# Margin notes on the stability limits of explicit and implicit integration

**Premises.** The vector $c$ holds small deviations from a steady state, so the rate equations are linear, $\dot c = A c$, with a constant real matrix $A$. The matrix is diagonalizable, $A = V\Lambda V^{-1}$, where $\Lambda$ holds the eigenvalues $\lambda_i$. Unless a note says otherwise, the eigenvalues are real and negative. The step $h>0$ is constant, $c_k$ is the numerical value after $k$ steps, and $z = h\lambda$. For negative $\lambda$ we write $x = h|\lambda| = -z$. "Stable" means that $c_k \to 0$ for every starting vector, as the solution of the rate equations does.

## Note 1. To "consider doped silicon": where two rates come from

Take uniform n-type silicon with equilibrium electron density $n_0$ equal to the density of ionized donors. The model has these premises:

- The equilibrium hole density is set to zero.
- There is no applied field, and diffusion is left out.
- Electrons and holes drift with constant mobilities, $\mu$ for electrons and $\mu_p$ for holes.
- Excess holes recombine with electrons at the rate $p'/\tau$ per volume, where $\tau$ is the minority-carrier lifetime.

Let $n'$ and $p'$ be the deviations of the electron and hole densities. The particle flux of electrons is $-\mu n E$, so their balance reads

$$\partial_t n' = \nabla\cdot\big(\mu (n_0+n')E\big) - \frac{p'}{\tau}.$$

The field $E$ is caused by the deviations and is therefore of first order. The product $n'E$ is of second order and drops out. Gauss's law with permittivity $\varepsilon$ gives $\nabla\cdot E = q(p'-n')/\varepsilon$, where $q$ is the elementary charge. Hence

$$\dot n' = \frac{p'-n'}{\tau_d} - \frac{p'}{\tau},\qquad \tau_d = \frac{\varepsilon}{q\mu n_0}.$$

The hole drift term, $-\nabla\cdot(\mu_p p'E)$, is of second order too, which leaves $\dot p' = -p'/\tau$. At each point in space we have two ordinary rate equations. The time $\tau_d$ is the dielectric relaxation time.

## Note 2. To "the system splits into modes": the change of variables

With $a = 1/\tau_d$ and $b = 1/\tau$, the equations for the column $(n',p')$ have the matrix

$$A=\begin{pmatrix}-a & a-b\\ 0 & -b\end{pmatrix}.$$

Subtract the electron equation from the hole equation. The recombination terms cancel, because recombination removes one carrier of each sign. The charge imbalance $s = p'-n'$ then obeys

$$\dot s = -\frac{s}{\tau_d},\qquad \dot p' = -\frac{p'}{\tau}.$$

The eigenvalues are $-1/\tau_d$ and $-1/\tau$. The first belongs to the vector $(1,0)$, an electron excess without holes. The second belongs to $(1,1)$, a neutral excess of pairs. With starting values $s_0$ and $p'_0$,

$$p'(t) = p'_0e^{-t/\tau},\qquad n'(t) = p'_0e^{-t/\tau} - s_0e^{-t/\tau_d}.$$

## Note 3. To "it suffices to study $\dot c=\lambda c$": why the scheme splits as well

That the differential equations decouple does not yet say that the numerical scheme does. Here are the four schemes for the full vector.

- Explicit Euler: $c_{k+1} = c_k + hAc_k$.
- Backward Euler: $c_{k+1} = c_k + hAc_{k+1}$.
- Trapezoidal rule: $c_{k+1} = c_k + \tfrac12 hA(c_k+c_{k+1})$.
- Classical fourth-order Runge–Kutta (RK4): $c_{k+1} = c_k + \tfrac h6(g_1+2g_2+2g_3+g_4)$, with $g_1 = Ac_k$, $g_2 = A(c_k+\tfrac h2g_1)$, $g_3 = A(c_k+\tfrac h2g_2)$ and $g_4 = A(c_k+hg_3)$.

Solved for $c_{k+1}$, each scheme has the form $c_{k+1} = R(hA)c_k$, where $R$ is a polynomial or a quotient of polynomials. The implicit schemes require that $I-hA$ or $I-\tfrac12hA$ be invertible. This holds, because the eigenvalues $1+x_i$ and $1+\tfrac12x_i$ are positive.

Powers and inverses pass through the change of basis, since $(V\Lambda V^{-1})^m = V\Lambda^mV^{-1}$ for every integer $m$ for which the power exists. Therefore

$$c_k = V\,R(h\Lambda)^k\,V^{-1}c_0 .$$

Each mode is multiplied by its own number $R(h\lambda_i)$ per step. The scheme is stable if and only if $|R(h\lambda_i)|<1$ for every $i$.

## Note 4. To "the amplification factors are": the algebra

On one mode, explicit Euler gives $c_{k+1} = (1+z)c_k$. Backward Euler gives $(1-z)c_{k+1} = c_k$, and the trapezoidal rule gives $(1-\tfrac z2)c_{k+1} = (1+\tfrac z2)c_k$. So

$$R_{E} = 1+z,\qquad R_{B} = \frac1{1-z},\qquad R_{T} = \frac{1+z/2}{1-z/2}.$$

For RK4 write $hg_i = \kappa_ic_k$. The stages become

$$\kappa_1 = z,\quad \kappa_2 = z+\tfrac{z^2}2,\quad \kappa_3 = z+\tfrac{z^2}2+\tfrac{z^3}4,\quad \kappa_4 = z+z^2+\tfrac{z^3}2+\tfrac{z^4}4 .$$

Weighting them with 1, 2, 2, 1 and dividing by 6 yields

$$R_{4} = 1+z+\frac{z^2}2+\frac{z^3}6+\frac{z^4}{24}.$$

## Note 5. To "explicit Euler needs $h<2/|\lambda_{\max}|$": which mode decides

With $z=-x$ the condition $|1-x|<1$ means $0<x<2$. Every mode must satisfy it, so $h|\lambda_i|<2$ for all $i$. The strictest of these conditions belongs to the eigenvalue of largest magnitude:

$$h<\frac2{|\lambda_{\max}|}.$$

At equality the factor is $-1$: the mode alternates in sign and keeps its size. Stability is also weaker than keeping the sign. For $1<x<2$ the factor is negative, so the numerical mode decays while it alternates, whereas $e^{-x}$ is positive.

## Note 6. To "RK4 extends the limit": why the boundary is at $+1$

The Euler limit is reached at $R=-1$. One might look for the RK4 limit there too, but $R_4$ never becomes negative on the real axis. Completing squares gives

$$24R_4(-x) = x^4-4x^3+12x^2-24x+24 = (x^2-2x)^2+8\left(x-\tfrac32\right)^2+6 .$$

Thus $R_4\ge\tfrac14$, and the remaining condition is $R_4<1$. Now

$$R_4(-x)-1 = \frac{x}{24}\left(x^3-4x^2+12x-24\right).$$

The bracket has the derivative $3x^2-8x+12$, whose discriminant $8^2-4\cdot3\cdot12$ is negative. The derivative is therefore positive, the bracket increases, and it has a single real root $x_4$. For $0<x<x_4$ the bracket is negative and the scheme is stable. For $x>x_4$ the factor exceeds 1. Numerically $x_4=$ 2.785, so

$$h<\frac{x_4}{|\lambda_{\max}|}.$$

The stable values of $x$ form one unbroken interval starting at zero. This is why the largest $|\lambda_i|$ alone decides here as well.

A step of RK4 evaluates the rates four times, a step of explicit Euler once. Per unit of time at the stability limit, RK4 needs $4|\lambda_{\max}|/x_4$ evaluations and Euler $|\lambda_{\max}|/2$. The ratio is $8/x_4=$ 2.87. The longer step does not pay for the extra stages when stability alone sets the step.

## Note 7. To "implicit schemes are unconditionally stable": two kinds of stability

For $x>0$,

$$R_B = \frac1{1+x},\qquad R_T = \frac{1-x/2}{1+x/2}.$$

The first lies between 0 and 1. The second has magnitude below 1, because $|1-x/2|<1+x/2$. Neither scheme limits $h$. Their behaviour for large $x$ differs, however:

$$\lim_{x\to\infty}R_B = 0,\qquad \lim_{x\to\infty}R_T = -1 .$$

Backward Euler suppresses a fast mode in one long step. The trapezoidal rule turns its sign around and nearly keeps its size. To see how long the alternation lasts, take $x>2$. Then $|R_T| = (1-2/x)/(1+2/x)$, and

$$\ln|R_T| = -2\,\mathrm{artanh}\frac2x .$$

The amplitude falls by a factor $e$ in

$$k_e = \frac1{2\,\mathrm{artanh}(2/x)}$$

steps, understood as a real number. Since $\mathrm{artanh}(y)/y\to1$ as $y\to0$, $k_e$ approaches $x/4$ in ratio for large $x$. The corresponding time, $k_eh$, approaches $h^2|\lambda|/4$ in the same sense. It grows with $|\lambda|$, whereas the decay time $1/|\lambda|$ of the mode itself shrinks.

The amplification factor $R$ of each of the four schemes is plotted against $x=h|\lambda|$ for a real negative eigenvalue. Explicit Euler falls through $-1$ at $x=2$, and RK4 turns back up and passes $+1$ at $x_4=$ 2.785. The two implicit factors stay between $-1$ and $+1$ for all $x>0$ shown, and only that of the trapezoidal rule becomes negative.

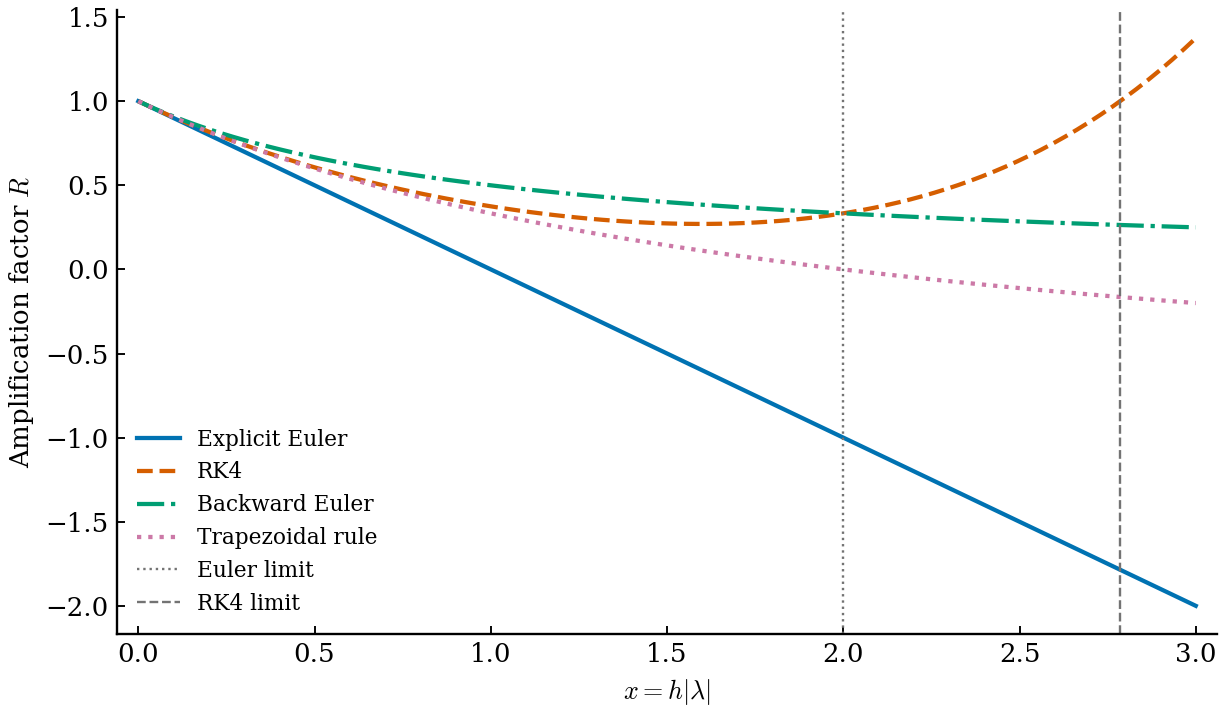

## Note 8. To "the limit depends on $|\lambda|$": what a complex eigenvalue changes

Let $\lambda = -\alpha+i\omega$ with $\alpha>0$ and real $\omega$. For explicit Euler,

$$|1+h\lambda|^2 = 1-2h\alpha+h^2(\alpha^2+\omega^2),$$

which is below 1 if and only if

$$h<\frac{2\alpha}{\alpha^2+\omega^2}.$$

Since $\alpha\le|\lambda|$, this bound is at most $2/|\lambda|$, with equality for $\omega=0$. The formula with $|\lambda_{\max}|$ therefore presupposes real eigenvalues. With complex ones, the bound must be taken for each mode and the smallest one used.

The implicit schemes remain stable. For $\operatorname{Re}z<0$ one has $|1-z|\ge1-\operatorname{Re}z>1$. Moreover,

$$\left|1-\tfrac z2\right|^2-\left|1+\tfrac z2\right|^2 = -2\operatorname{Re}z>0 .$$

## Note 9. To "all eigenvalues are negative": conservation laws

A reaction network that conserves a combination $\ell^Tc$ has $\ell^TA=0$, and hence an eigenvalue zero. In each of the four schemes the change $c_{k+1}-c_k$ is $A$ times some vector. Multiplication by $\ell^T$ gives zero, so each scheme conserves $\ell^Tc$ at every $h$. The factor of the zero mode is $R(0)=1$, and the stability conditions are imposed on the nonzero eigenvalues.

## Note 10. To "explicit cost scales with stiffness": the missing time span

The stiffness ratio is $S = |\lambda_{\max}|/|\lambda_{\min}|$, where $\lambda_{\min}$ is the nonzero eigenvalue of smallest magnitude. A cost follows from it once the time span is stated. Let the span be $M$ slow decay times, $M/|\lambda_{\min}|$. With $x_*=2$ for Euler and $x_*=x_4$ for RK4, the number of steps $N$ obeys

$$N = \frac{M}{h|\lambda_{\min}|}>\frac{MS}{x_*}.$$

At fixed $M$ this lower bound is proportional to $S$. In the silicon model, $S=\tau/\tau_d$ when $\tau>\tau_d$.

For an implicit scheme, the step can be set by the slow mode. Divide one slow decay time into $m$ steps. The numerical result, relative to $e^{-1}$, deviates by

$$\delta_B = e\left(1+\frac1m\right)^{-m}-1,\qquad \delta_T = e\left(\frac{2m-1}{2m+1}\right)^m-1 .$$

Expanding the logarithms in $1/m$ gives

$$-m\ln\left(1+\frac1m\right) = -1+\frac1{2m}+\dots,\qquad m\ln\frac{2m-1}{2m+1} = -1-\frac1{12m^2}+\dots$$

The leading deviations are thus $1/(2m)$ and $-1/(12m^2)$. They do not contain $S$, and neither does the number of steps. In the silicon model one backward Euler step needs no iteration: $p'_{k+1} = p'_k/(1+h/\tau)$ and $s_{k+1} = s_k/(1+h/\tau_d)$, followed by $n'=p'-s$.

## Note 11. To "the fast mode has died out": why it still limits the step

If $s_0=0$, the solution contains no fast mode, and in exact arithmetic Euler keeps $s_k=0$. But any nonzero imbalance is multiplied by $1-h/\tau_d$ at each step. Put $h = 2(1+\delta)\tau_d$ with $\delta>0$. The magnitude of the factor is $1+2\delta$, and $|s_k|$ reaches the starting value $p'_0>0$ at

$$k_g = \frac{\ln(p'_0/|s_0|)}{\ln(1+2\delta)},$$

again understood as a real number. At fixed $\delta$, $k_g$ is proportional to the logarithm of $p'_0/|s_0|$.

Removing the fast variable removes the limit. Set $n'=p'$ and keep $\dot p'=-p'/\tau$. Explicit Euler then needs $h<2\tau$, a limit larger by the factor $S$. By the solution in Note 2, this reduction leaves $p'$ unchanged and alters $n'$ by $s_0e^{-t/\tau_d}$.

## Note 12. Numerical illustration: one lifetime in n-type silicon

Take the model of Note 1 at 300 K with $n_0=$ 10¹⁶ cm⁻³. The static dielectric constant is 11.7 (compiled value, Ioffe Institute). The electron mobility, 1000 cm² V⁻¹ s⁻¹, and the lifetime $\tau=$ 10⁻⁵ s are assumed model parameters. Then

- $\tau_d=$ 0.647 ps,
- $S=\tau/\tau_d=$ 1.55 × 10⁷.

The task is to follow the decay over one lifetime, so $M=1$.

| Explicit scheme | Upper limit of $h$ in ps | Lower bound on steps | Lower bound on rate evaluations |
|---|---|---|---|
| Euler | 1.29 | 7.73 × 10⁶ | 7.73 × 10⁶ |
| RK4 | 1.80 | 5.55 × 10⁶ | 2.22 × 10⁷ |

To see how sharp the Euler limit is, exceed it by the fraction $\delta=$ 0.01, and let the assumed starting imbalance be $|s_0|/p'_0=$ 10⁻¹⁶. Then $k_g=$ 1860, which corresponds to 2.43 ns. The spurious charge has reached the size of the starting hole excess long before one lifetime has passed.

Now divide the lifetime into $m=$ 100 implicit steps, so $h=$ 100 ns and $h/\tau_d=$ 1.55 × 10⁵. On the slow mode, the relative deviation after one lifetime is 0.00498 for backward Euler and 8.33 × 10⁻⁶ in magnitude for the trapezoidal rule.

The fast mode reverses this ranking. Backward Euler reduces an initial imbalance to the fraction 6.47 × 10⁻⁶ in its first step. The trapezoidal rule still holds the fraction 0.9974 of it after all $m$ steps. Its alternating charge falls by a factor $e$ in $k_eh=$ 3.87 ms, which is longer than the carrier lifetime, although the charge in the model relaxes within picoseconds.

Backward Euler thus covers the lifetime in 100 steps, where explicit Euler needs more than 7.73 × 10⁶. The quotient of these two counts is 7.73 × 10⁴.